# Charge and centroid of a filled nitride from four threshold shifts

I want to know how many electrons a program step has put into a silicon-rich nitride of thickness $t_N=$ 10 nm, and whether the threshold shifts agree with uniform filling. One cell gives one number, so I use four cells that differ in the thickness $t_b$ of the blocking oxide.

## Data and premises

I made these readings for the exercise and rounded them to hundredths of a volt. $\Delta V_T$ is the threshold voltage after programming minus that before.

| $t_b$ (nm) | $\Delta V_T$ (V) |
|---|---|
| 6.0 | 2.00 |
| 8.0 | 2.45 |
| 10.0 | 2.93 |
| 12.0 | 3.38 |

My model has these premises:

- The stack is planar, and all four cells hold the same trapped charge profile.
- At threshold the silicon has the same surface potential and charge before and after programming. No charge outside the nitride changes, apart from that on the gate.
- The relative permittivities are assumed: $\kappa_b=$ 3.9 for the blocking oxide and $\kappa_N=$ 7.5 for the nitride. I write $\varepsilon_b=\kappa_b\varepsilon_0$ and $\varepsilon_N=\kappa_N\varepsilon_0$.
- The readings have independent errors of zero mean and an assumed standard deviation $\sigma=$ 0.01 V, rounding included. The thicknesses are first taken as free of error.

## From charge profile to threshold shift

I measure $x$ from the interface between tunnel oxide and nitride, towards the gate. Let $\rho(x)$ be the charge density added by programming. The silicon charge at threshold is unchanged, so the displacement in the tunnel oxide is unchanged too. Gauss's law then gives the change of displacement in the nitride,

$$\delta D(x)=\int_0^x\rho(x')\,dx',$$

and in the blocking oxide $\delta D=Q=\int_0^{t_N}\rho\,dx$. The gate voltage needed for threshold changes by minus the integral of the added field:

$$\Delta V_T=-\frac{1}{\varepsilon_N}\int_0^{t_N}\!dx\int_0^x\rho(x')\,dx'-\frac{Q\,t_b}{\varepsilon_b}.$$

I exchange the order of integration. A charge at $x'$ contributes over the length $t_N-x'$, hence

$$\Delta V_T=-\int_0^{t_N}\rho(x)\left[\frac{t_b}{\varepsilon_b}+\frac{t_N-x}{\varepsilon_N}\right]dx.$$

The bracket is linear in $x$. With the centroid $\bar x=Q^{-1}\int_0^{t_N} x\rho\,dx$ and $Q=-qn_s$, where $n_s$ is the number of trapped electrons per area and $q>0$ the elementary charge,

$$\Delta V_T=qn_s\left[\frac{t_b}{\varepsilon_b}+\frac{t_N-\bar x}{\varepsilon_N}\right].$$

The profile enters through $n_s$ and $\bar x$ alone. A single reading fixes one combination of the two; a series in $t_b$ separates them.

## Inversion

The model is a straight line, $\Delta V_T=a+m\,t_b$, with

$$m=\frac{qn_s}{\varepsilon_b},\qquad a=\frac{qn_s(t_N-\bar x)}{\varepsilon_N}.$$

I write $y_i$ for the readings, $t_i$ for the blocking thicknesses, bars for means over the four cells, and $S=\sum_i(t_i-\bar t)^2$. Least squares gives

$$m=\frac1S\sum_i(t_i-\bar t)(y_i-\bar y),\qquad a=\bar y-m\bar t.$$

The data yield $m=$ 0.231 V/nm and $a=$ 0.611 V. With $\ell=a/m$, the unknowns follow:

$$n_s=\frac{\varepsilon_b m}{q},\qquad \bar x=t_N-\frac{\kappa_N}{\kappa_b}\,\ell.$$

I get $n_s=$ 4.98 × 10¹² cm$^{-2}$ and $\bar x=$ 4.91 nm.

The threshold shift $\Delta V_T$ is plotted against $t_b$ for the four readings and the free fit, extended to $t_b=0$, together with the lines for the same charge placed entirely at either nitride interface. All three lines have $n_s=$ 4.98 × 10¹² cm$^{-2}$, $t_N=$ 10 nm, $\kappa_b=$ 3.9 and $\kappa_N=$ 7.5. They are parallel, since the charge sets the slope, while the centroid sets the height; the readings lie close to the middle line.

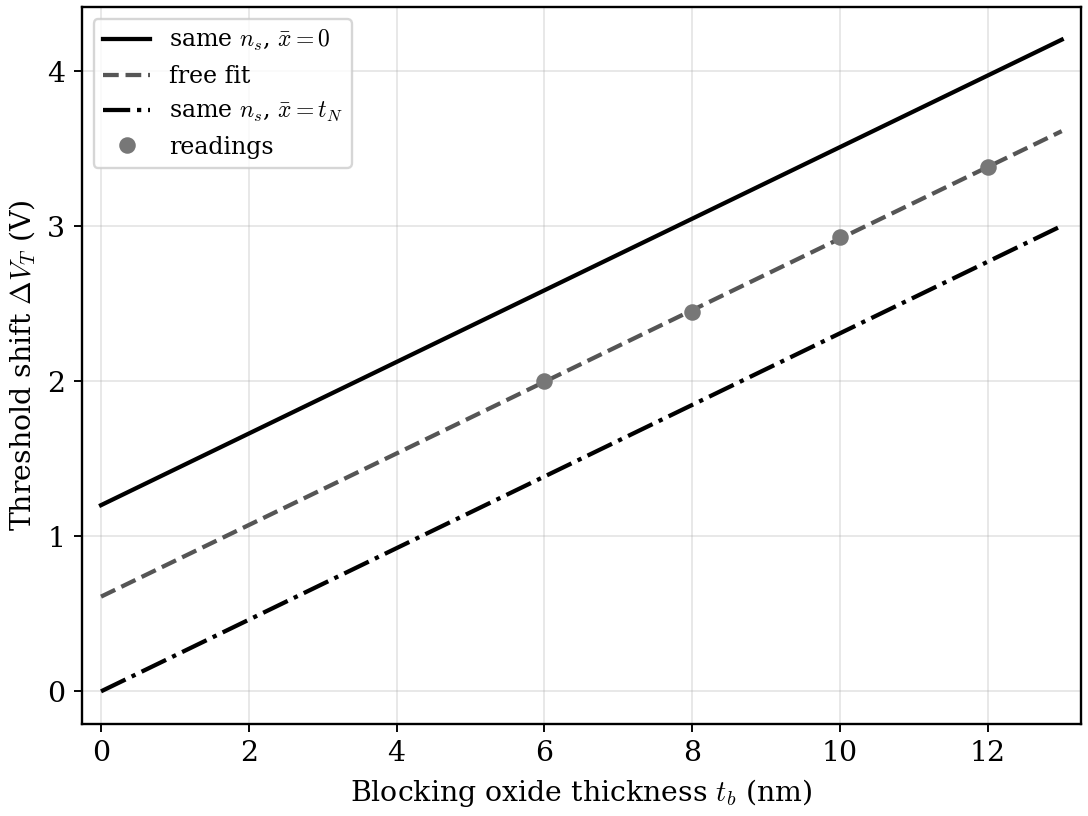

## How reading errors carry through

Since $\sum_i(t_i-\bar t)=0$, the errors of $\bar y$ and $m$ are uncorrelated. Their variances are $\sigma^2/4$ and $\sigma^2/S$. Therefore

$$\sigma_{n_s}=\frac{\varepsilon_b}{q}\frac{\sigma}{\sqrt S}.$$

For the centroid I expand $\ell=\bar y/m-\bar t$ to first order:

$$\delta\ell=\frac{\delta\bar y-(\bar t+\ell)\,\delta m}{m}.$$

The two terms add in quadrature:

$$\sigma_{\bar x}=\frac{\kappa_N}{\kappa_b}\frac{\sigma}{m}\sqrt{\frac14+\frac{(\bar t+\ell)^2}{S}}.$$

Numerically, $\sigma_{n_s}=$ 4.8 × 10¹⁰ cm$^{-2}$, which is 0.97 percent of $n_s$, and $\sigma_{\bar x}=$ 0.22 nm.

The two errors are linked, because both contain $\delta m$. With $B=(\bar t+\ell)/\sqrt S$, their correlation coefficient is

$$r=\frac{B}{\sqrt{1/4+B^2}},$$

here 0.982. A slope that comes out too steep raises $n_s$ and moves $\bar x$ towards the gate.

## Is the filling uniform?

A uniform density has its centroid at $t_N/2=$ 5.0 nm. My inferred centroid differs from this by 0.087 nm, less than one standard deviation. The data are consistent with uniform filling.

They don't prove it. The electron density $6n_s x(t_N-x)/t_N^3$ vanishes at both nitride interfaces, yet it has the same total and the same centroid as the uniform one. It gives identical shifts for every $t_b$.

If I now impose uniform filling with volume density $n$, one unknown remains:

$$\Delta V_T=\frac{qnt_N}{\varepsilon_b}\,u,\qquad u=t_b+\frac{\kappa_b}{\kappa_N}\frac{t_N}{2}.$$

Least squares through the origin gives

$$n=\frac{\varepsilon_b}{qt_N}\frac{\sum_i u_iy_i}{\sum_i u_i^2},\qquad \sigma_n=\frac{\varepsilon_b}{qt_N}\frac{\sigma}{\sqrt{\sum_i u_i^2}}.$$

The result is $n=$ 5.00 × 10¹⁸ cm$^{-3}$ with $\sigma_n=$ 9.1 × 10¹⁵ cm$^{-3}$, or 0.18 percent. The relative error is smaller than that of $n_s$ in the free fit, since $\sum_i u_i^2=S+4\bar u^2$ exceeds $S$: the mean shift now helps to determine the charge.

| $t_b$ (nm) | Uniform model (V) | Reading minus model (V) |
|---|---|---|
| 6.0 | 1.994 | 0.006 |
| 8.0 | 2.458 | -0.008 |
| 10.0 | 2.921 | 0.009 |
| 12.0 | 3.385 | -0.005 |

The sum of squared residuals divided by $\sigma^2$ is 1.96. Its expected value is 3, for four readings and one fitted parameter, so the residuals give me no reason to reject the uniform model.

## Errors shared by all cells

Suppose every true blocking thickness exceeds its tabulated value by $\delta$. The slope stays the same, and so does the $n_s$ of the free fit. The fitted $\ell$ becomes too large by $\delta$, so the inferred centroid is displaced by

$$\Delta\bar x=-\frac{\kappa_N}{\kappa_b}\,\delta.$$

For an assumed $\delta=$ 0.2 nm this is −0.385 nm, larger in magnitude than $\sigma_{\bar x}$. More readings on the same cells would reduce $\sigma_{\bar x}$ but leave this displacement in place.

The permittivities enter as factors. At fixed $m$ and $a$, $n_s$ is proportional to $\kappa_b$, and $t_N-\bar x$ to $\kappa_N/\kappa_b$. Raising $\kappa_N$ by an assumed 3 percent leaves $n_s$ unchanged and moves the inferred centroid by −0.15 nm, towards the tunnel oxide.

## Result

For this model stack, the free fit gives $n_s=$ (4.98 ± 0.05) $\times10^{12}$ cm$^{-2}$ and $\bar x=$ (4.91 ± 0.22) nm. With uniform filling as an added premise, $n=$ (4.997 ± 0.009) $\times10^{18}$ cm$^{-3}$. The intervals are one standard deviation from the reading errors, with thicknesses and permittivities held at their stated values.